# Inverse Monte Carlo for a solid solution: uniqueness and exchange equations

**Statement.** Let a binary alloy of A and B atoms occupy a rigid periodic cell of $N$ sites at fixed temperature $T$ and fixed fraction $c$ of B. Let its energy be a sum of pair terms over shells $l=1,\dots,L$, with effective interactions $V_l$, and put $v_l=V_l/k_BT$. Let $N_l$ be the number of B–B pairs in shell $l$. Assume that no combination $\sum_l w_lN_l$ with some $w_l\neq0$ is constant over the arrangements at this composition. Then:

1. The mean pair numbers $\langle N_l\rangle$, and so the short-range-order parameters $\alpha_l$, belong to at most one set $v_l$.
2. This set solves the $L$ equations
$$\left\langle \frac{\Delta n_l}{1+\exp\left(\sum_m v_m\,\Delta n_m\right)}\right\rangle=0,\qquad l=1,\dots,L ,$$
where the average runs over the equilibrium arrangements and over all virtual exchanges of one A atom with one B atom, and $\Delta n_l$ is the change of $N_l$ that the exchange would cause.
3. With the arrangements held fixed, these equations have no other solution.

**Conventions.** The occupation $p_i$ is 1 for B and 0 for A. Shell $l$ has $z_l$ lattice vectors $\mathbf r$, and $N_l=\tfrac12\sum_i\sum_{\mathbf r\in l}p_ip_{i+\mathbf r}$, with periodic images included. A dot denotes a sum over shells, as in $v\cdot N=\sum_l v_lN_l$. In the application A is Ni and B is Cr.

## Problem 1. From diffuse intensity to pair numbers

Each pair in shell $l$ has energy $V^{AA}_l$, $V^{BB}_l$ or $V^{AB}_l$. Find the effective interaction $V_l$. Then express $\langle N_l\rangle$ through $\alpha_l$, and $\alpha$ through the diffuse neutron intensity.

### Solution

**Result.** Up to a constant the energy is $E=\sum_lV_lN_l$, with
$$V_l=V_l^{AA}+V_l^{BB}-2V_l^{AB},\qquad \langle N_l\rangle=\frac{Nz_l}{2}\left[c^2+c(1-c)\alpha_l\right].$$

**Proof.** Let $N_A$ and $N_B$ be the numbers of atoms. Counting the bonds that end on B atoms gives $z_lN_B=2N_l+N_l^{AB}$. Counting those that end on A atoms gives $z_lN_A=2N_l^{AA}+N_l^{AB}$. Hence
$$N_l^{AB}=z_lN_B-2N_l,\qquad N_l^{AA}=\tfrac12z_l(N_A-N_B)+N_l .$$
At fixed composition the first term of each expression is constant. Inserting both into the pair energy leaves $N_l$ with the stated coefficient.

The Warren–Cowley parameter is defined by $\langle p_ip_{i+\mathbf r}\rangle=c^2+c(1-c)\alpha_{\mathbf r}$, averaged over $i$. Its mean over the vectors of a shell is $\alpha_l$. The cell has $Nz_l/2$ bonds in shell $l$, which gives $\langle N_l\rangle$.

For the intensity, take coherent nuclear scattering with lengths $b_A,b_B$ and no atomic displacements. Let $\mathbf q$ be a wave vector allowed by the period of the cell, but not a reciprocal-lattice vector of the underlying lattice. Then $\sum_ie^{i\mathbf q\cdot\mathbf r_i}=0$, so the mean scattering length drops out and
$$I(\mathbf q)=(b_B-b_A)^2\left\langle\left|\sum_i(p_i-c)e^{i\mathbf q\cdot\mathbf r_i}\right|^2\right\rangle .$$
Put $S(\mathbf q)=I(\mathbf q)/[Nc(1-c)(b_B-b_A)^2]$. Multiplying out the square gives $S(\mathbf q)=\sum_{\mathbf r}\alpha_{\mathbf r}\cos(\mathbf q\cdot\mathbf r)$, and the discrete Fourier inversion is
$$\alpha_{\mathbf r}=\frac1N\sum_{\mathbf q}S(\mathbf q)\cos(\mathbf q\cdot\mathbf r).$$
The sum runs over the $N$ inequivalent wave vectors. The term $\mathbf q=0$ is set to zero, because $\sum_i(p_i-c)=0$ at fixed composition.

## Problem 2. Uniqueness

Two pair Hamiltonians with parameters $v$ and $v'$ give the same $\langle N_l\rangle$ for every shell $l=1,\dots,L$. Show that $v=v'$.

### Solution

**Result.** For any $v$ and $v'$,
$$\sum_l(v'_l-v_l)\left(\langle N_l\rangle_v-\langle N_l\rangle_{v'}\right)\ge0,$$
with equality if and only if $v=v'$.

**Proof.** Let $Z(v)=\sum_\sigma e^{-v\cdot N(\sigma)}$, summed over the arrangements $\sigma$ at the given composition. Then
$$\frac{Z(v')}{Z(v)}=\left\langle e^{-(v'-v)\cdot N}\right\rangle_v\ge e^{-(v'-v)\cdot\langle N\rangle_v}$$
by Jensen's inequality. Taking logarithms gives the Gibbs–Bogoliubov inequality in units of $k_BT$:
$$-\ln Z(v')\le-\ln Z(v)+(v'-v)\cdot\langle N\rangle_v .$$
The exponential is strictly convex and every arrangement has positive weight. Equality therefore requires $(v'-v)\cdot N(\sigma)$ to be the same for all $\sigma$. By the independence assumption this means $v'=v$.

Exchange the roles of $v$ and $v'$ and add the two inequalities. The logarithms cancel and the stated sum remains. If the mean pair numbers agree, the sum is zero, so $v=v'$.

The data thus fix the ratios $V_l/k_BT$. To obtain the energies $V_l$ one must also know $T$.

## Problem 3. The exchange equations

Derive the equations in part 2 of the statement from detailed balance.

### Solution

**Result.** The true parameters $v$ satisfy all $L$ equations, because every virtual exchange cancels against its reverse.

**Proof.** Write $\epsilon(\sigma)=v\cdot N(\sigma)$. Let an exchange lead from $\sigma$ to $\sigma'$, so that $v\cdot\Delta n=\epsilon'-\epsilon$. Accept it with probability $1/(1+e^{\epsilon'-\epsilon})$. The equilibrium weight times this probability is
$$\frac{e^{-\epsilon}}{1+e^{\epsilon'-\epsilon}}=\frac{1}{e^{\epsilon}+e^{\epsilon'}} .$$
The right side is unchanged when $\sigma$ and $\sigma'$ are swapped, which is detailed balance.

Each arrangement has $N_AN_B$ possible exchanges, and all are given the same probability of being tried. The reverse of each exchange is therefore in the sum with the same trial probability. It carries the same weight $1/(e^{\epsilon}+e^{\epsilon'})$ and the opposite change $-\Delta n_l$. The two contributions cancel, and so does the whole sum.

The exchanges are virtual: $\Delta n_l$ is counted and the arrangement is left as it was. What enters is the list of vectors $\Delta n$, and the unknowns are the $L$ numbers $v_l$.

## Problem 4. One root

Hold the equilibrium arrangements fixed and treat $v$ in the exchange equations as a free variable. Show that the true parameters are the one solution.

### Solution

**Result.** The exchange equations are the conditions for a stationary point of the strictly convex function
$$\Lambda(v)=\left\langle\ln\left(1+e^{-v\cdot\Delta n}\right)\right\rangle .$$

**Proof.** The first derivative is
$$\frac{\partial\Lambda}{\partial v_l}=-\left\langle\frac{\Delta n_l}{1+e^{v\cdot\Delta n}}\right\rangle .$$
The second derivative along a direction $w$ is
$$\sum_{l,m}w_lw_m\frac{\partial^2\Lambda}{\partial v_l\partial v_m}=\left\langle\frac{(w\cdot\Delta n)^2}{4\cosh^2(v\cdot\Delta n/2)}\right\rangle\ge0 .$$
It vanishes if and only if $w\cdot\Delta n=0$ for every exchange. Successive exchanges connect all arrangements of the same composition, so $w\cdot N$ would then be constant. The independence assumption gives $w=0$.

Hence $\Lambda$ is strictly convex and has at most one stationary point. Problem 3 supplies one, the true $v$. This completes the proof of the statement.

## Problem 5. A countable fcc cell

Treat a nickel–chromium resistor film as a model alloy on a rigid fcc lattice. The assumed periodic cell has 15 sites and 3 Cr atoms, and the interactions are assumed to reach the first two shells. Count its arrangements by $(N_1,N_2)$.

### Solution

**Construction.** Let $\mathbf a_1,\mathbf a_2,\mathbf a_3$ be primitive fcc vectors. Give the site $m_1\mathbf a_1+m_2\mathbf a_2+m_3\mathbf a_3$ the label $m_1+4m_2+6m_3$ modulo 15, and let equal labels have equal occupation.

The first shell consists of $\pm\mathbf a_i$ and $\pm(\mathbf a_i-\mathbf a_j)$. These change the label by $\pm1,\pm2,\dots,\pm6$, each once. The second shell consists of $\pm(\mathbf a_1+\mathbf a_2-\mathbf a_3)$ and the two analogous pairs. These change it by $\pm1,\pm3,\pm6$. Label differences therefore fall into three classes:

- X: $\pm1,\pm3,\pm6$, a bond in both shells through the periodic images
- Y: $\pm2,\pm4,\pm5$, a bond in the first shell
- Z: $\pm7$, a bond in neither shell

**Result.** Start at one Cr atom and go round the 15 labels. The three gaps between successive Cr atoms are positive and add up to 15. There are 91 ordered gap triples. The table sorts them by class, with $g$ the number of orderings.

| Classes | $(N_1,N_2)$ | Gaps | $g$ |
|---|---|---|---|
| XXX | (3,3) | 3-3-9, 3-6-6 | 6 |
| XXY | (3,2) | 1-1-13, 1-2-12, 1-3-11, 1-5-9 | 21 |
| XYY | (3,1) | 1-4-10, 2-3-10, 2-4-9, 4-5-6 | 24 |
| YYY | (3,0) | 2-2-11, 5-5-5 | 4 |
| XXZ | (2,2) | 1-6-8 | 6 |
| XYZ | (2,1) | 2-6-7, 3-4-8, 3-5-7 | 18 |
| YYZ | (2,0) | 2-5-8, 4-4-7 | 9 |
| XZZ | (1,1) | 1-7-7 | 3 |

A set of three different gaps has 6 orderings, one with two equal gaps has 3, and 5-5-5 has 1. Every arrangement has three Cr atoms that can serve as the start, so the triples weight all arrangements equally and
$$Z(v)\propto\sum g(N_1,N_2)\,e^{-v_1N_1-v_2N_2}.$$

The independence assumption holds. A constant $w_1N_1+w_2N_2$ needs $w_2=0$ from the entries (3,3) and (3,2), and then $w_1=0$ from (3,2) and (2,2).

For $v=0$ the sum gives $\alpha_1=\alpha_2=-1/14$. This is the value for random occupation at fixed composition in this cell.

## Problem 6. Interactions from data at 1073 K

Made-up diffuse neutron readings for the model film, equilibrated at 1073 K, are $\alpha_1=$ −0.08 and $\alpha_2=$ −0.06. Find $V_1$ and $V_2$ from the exchange equations.

### Solution

**Result.** $V_1=$ 45.8 meV and $V_2=$ −24.9 meV. In this model a first-shell Cr–Cr bond raises the energy and a second-shell one lowers it.

**Step 1: pair numbers.** With $N=15$, $c=1/5$, $z_1=12$ and $z_2=6$, Problem 1 gives $\langle N_1\rangle=$ 2.45 and $\langle N_2\rangle=$ 1.37.

**Step 2: arrangements that match the data.** Weight the arrangements by $e^{-\lambda_1N_1-\lambda_2N_2}$ and choose $\lambda$ so that
$$-\frac{\partial\ln Z(\lambda)}{\partial\lambda_l}=\langle N_l\rangle,\qquad l=1,2 .$$
Newton's method from $\lambda=0$ gives $\lambda_1=$ 0.4959 and $\lambda_2=$ −0.2693. By Problem 2 no other pair Hamiltonian on these two shells reproduces the readings. The weights are now held fixed.

Which pairs $(\lambda_1,\lambda_2)$ reproduce each reading on its own? For the cell of 15 sites with 3 Cr atoms, one curve shows the pairs that give $\alpha_1=$ −0.08, and the other those that give $\alpha_2=$ −0.06. The curves cross once in the range shown, at the marked values $\lambda_1=$ 0.4959 and $\lambda_2=$ −0.2693, where both readings are matched.

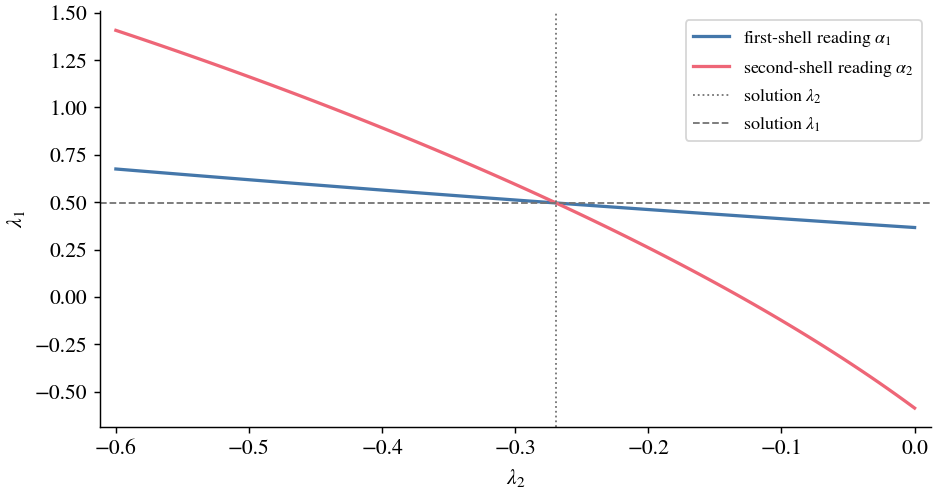

**Step 3: list of virtual exchanges.** Remove one Cr atom. The other two have a label difference $d=1,\dots,7$ up to sign, and the removed atom can sit on any of the 13 remaining sites. Let $k=(k_1,k_2)$ be the numbers of first- and second-shell bonds it forms there with the two. The number $h_{dk}$ of sites with bonds $k$ is:

| $d$ | (0,0) | (1,0) | (1,1) | (2,0) | (2,1) | (2,2) |
|---|---|---|---|---|---|---|
| 1 | 1 | 0 | 2 | 2 | 8 | 0 |
| 2 | 0 | 2 | 2 | 2 | 4 | 3 |
| 3 | 0 | 4 | 0 | 2 | 4 | 3 |
| 4 | 0 | 2 | 2 | 1 | 6 | 2 |
| 5 | 0 | 2 | 2 | 1 | 6 | 2 |
| 6 | 0 | 2 | 2 | 4 | 2 | 3 |
| 7 | 0 | 0 | 2 | 3 | 6 | 2 |

An exchange moves the atom from a site with bonds $k$ to one with bonds $k'$, so $\Delta n=k'-k$. Let $b_d$ be the bond vector of the remaining pair: $(1,1)$ for class X, $(1,0)$ for Y and $(0,0)$ for Z. The exchange equations become
$$\sum_{d=1}^{7}\sum_{k,k'}h_{dk}h_{dk'}\,e^{-\lambda\cdot(b_d+k)}\,\frac{k'_l-k_l}{1+e^{v\cdot(k'-k)}}=0,\qquad l=1,2 .$$
Terms in which the atom stays where it was have $k'=k$ and contribute nothing.

**Step 4: solution.** Newton's method for $v$, with $\lambda$ fixed and the start $v=0$, runs as follows.

| Step | $v_1$ | $v_2$ |
|---|---|---|
| 0 | 0 | 0 |
| 1 | 0.4839 | −0.2628 |
| 2 | 0.4958 | −0.2693 |
| 5 | 0.4959 | −0.2693 |

The solution coincides with $\lambda$, as Problems 3 and 4 require. Multiplication by $k_BT=$ 92.5 meV gives the energies stated above.

**Consequence.** The readings fix $v$ before the temperature is used. If the same readings belonged to another equilibration temperature, $V_1$ and $V_2$ would both change in proportion to it, and their ratio would stay at −1.84.